## Finding an oxygen leak from oxynitride composition

A nitride film grows from dichlorosilane and ammonia while a leak admits oxygen at an unknown partial pressure $P_L$. Four runs share the same temperature, dichlorosilane pressure, leak and ammonia partial pressure of 20 Pa. A known oxygen partial pressure $P_a$ is added in each. The film is written $\mathrm{SiO}_x\mathrm{N}_y$, so $x$ is the O/Si atomic ratio. These data are made for the exercise and rounded:

| Run | $P_a$ (Pa) | $x$ |
|---|---|---|
| 1 | 0 | 0.053 |
| 2 | 0.1 | 0.169 |
| 3 | 0.2 | 0.277 |
| 4 | 0.3 | 0.369 |

Each $x$ has an independent standard error $\sigma_x=$ 0.003, rounding included. The pressures are those at the film surface and are first taken as free of error.

**Problem.** Infer $P_L$ and the relative incorporation efficiency $s$, defined by

$$\rho\equiv\frac{x}{y}=s\,\frac{P_L+P_a}{P_{\mathrm{NH_3}}}.$$

Here $s$ is constant, oxygen is the sole oxidant, and ammonia is the sole nitrogen source. The efficiency counts atoms incorporated per unit molecular partial pressure, so it includes the two atoms in $\mathrm{O_2}$.

### From composition to ratio

Let every bond join Si to O or N, with valences 4, 2 and 3. Counting bonds per Si atom gives $2x+3y=4$. With $x=\rho y$,

$$x=\frac{4\rho}{2\rho+3},\qquad y=\frac{4}{2\rho+3}.$$

Inverting the first relation and differentiating gives

$$\rho=\frac{3x}{2(2-x)},\qquad \sigma_\rho=\frac{3\,\sigma_x}{(2-x)^2},$$

where the error is carried to first order.

| Run | $\rho$ | $\sigma_\rho$ |
|---|---|---|
| 1 | 0.0408 | 0.0024 |
| 2 | 0.1384 | 0.0027 |
| 3 | 0.2411 | 0.0030 |
| 4 | 0.3394 | 0.0034 |

### Separating leak and efficiency

Run 1 alone fixes the product $sP_L$. The additions separate its factors. Put $r_i=P_{a,i}/P_{\mathrm{NH_3}}$ and $b=sP_L/P_{\mathrm{NH_3}}$, so that $\rho_i=b+sr_i$. With weights $w_i=1/\sigma_{\rho,i}^2$ held fixed, minimise

$$\chi^2=\sum_i w_i(\rho_i-b-sr_i)^2.$$

Define $S_k=\sum_i w_ir_i^k$, $T_k=\sum_i w_ir_i^k\rho_i$ and $D=S_0S_2-S_1^2$. Setting both derivatives to zero yields

$$s=\frac{S_0T_1-S_1T_0}{D},\qquad b=\frac{S_2T_0-S_1T_1}{D},\qquad P_L=P_{\mathrm{NH_3}}\frac{b}{s}.$$

### Carrying the errors through

The estimates $s$ and $b$ are linear in the independent $\rho_i$, so

$$\operatorname{var}s=\frac{S_0}{D},\qquad \operatorname{var}b=\frac{S_2}{D},\qquad \operatorname{cov}(s,b)=-\frac{S_1}{D}.$$

With $\ell=b/s$, the first-order change is $\delta P_L=(P_{\mathrm{NH_3}}/s)(\delta b-\ell\,\delta s)$. The negative covariance therefore adds to the leak's variance:

$$\sigma_{P_L}^2=\frac{P_{\mathrm{NH_3}}^2}{s^2D}\left(S_2+2\ell S_1+\ell^2S_0\right).$$

### Result

- $s=$ 20.0 ± 0.3
- $P_L=$ 0.0404 ± 0.0025 Pa

The relative error of $P_L$ is larger than that of $s$. The minimum $\chi^2$ is 0.61, below its expected value of 2 for four data and two parameters.

The four ratios $\rho$ obtained from the measured compositions lie close to the weighted fit $b+sP_a/P_{\mathrm{NH_3}}$, both plotted against the added oxygen pressure at an ammonia pressure of 20 Pa. Extended to negative $P_a$, the line reaches $\rho=0$ at $-P_L=$ -0.0404 Pa, so the leak can be read from its intercept on the pressure axis.

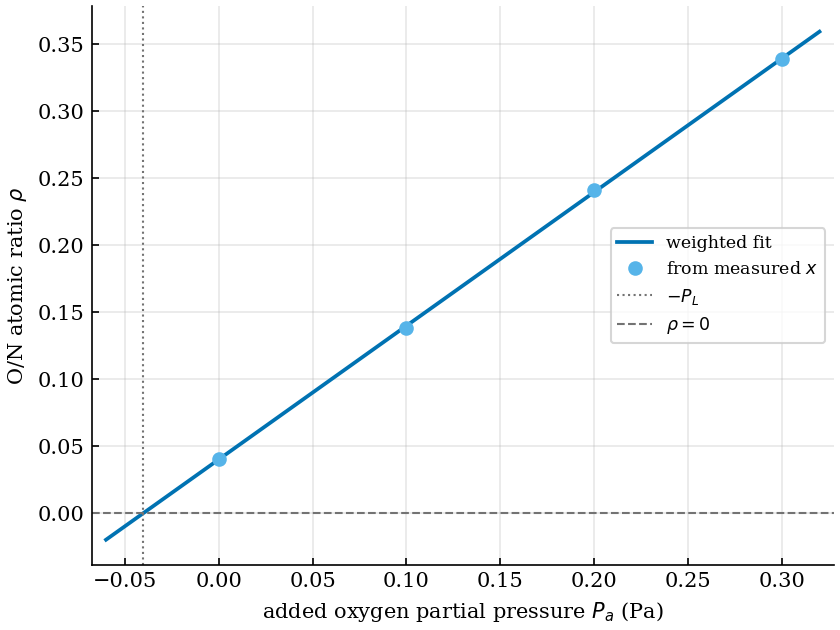

A calibration error that multiplies the ammonia pressure by $1+\epsilon$ divides every $r_i$ by that factor. It leaves $b$ unchanged and multiplies $s$ by $1+\epsilon$, so $P_L=P_{\mathrm{NH_3}}b/s$ is unchanged.

Without added oxygen, the fitted film has $x=$ 0.052 and $y=$ 1.298.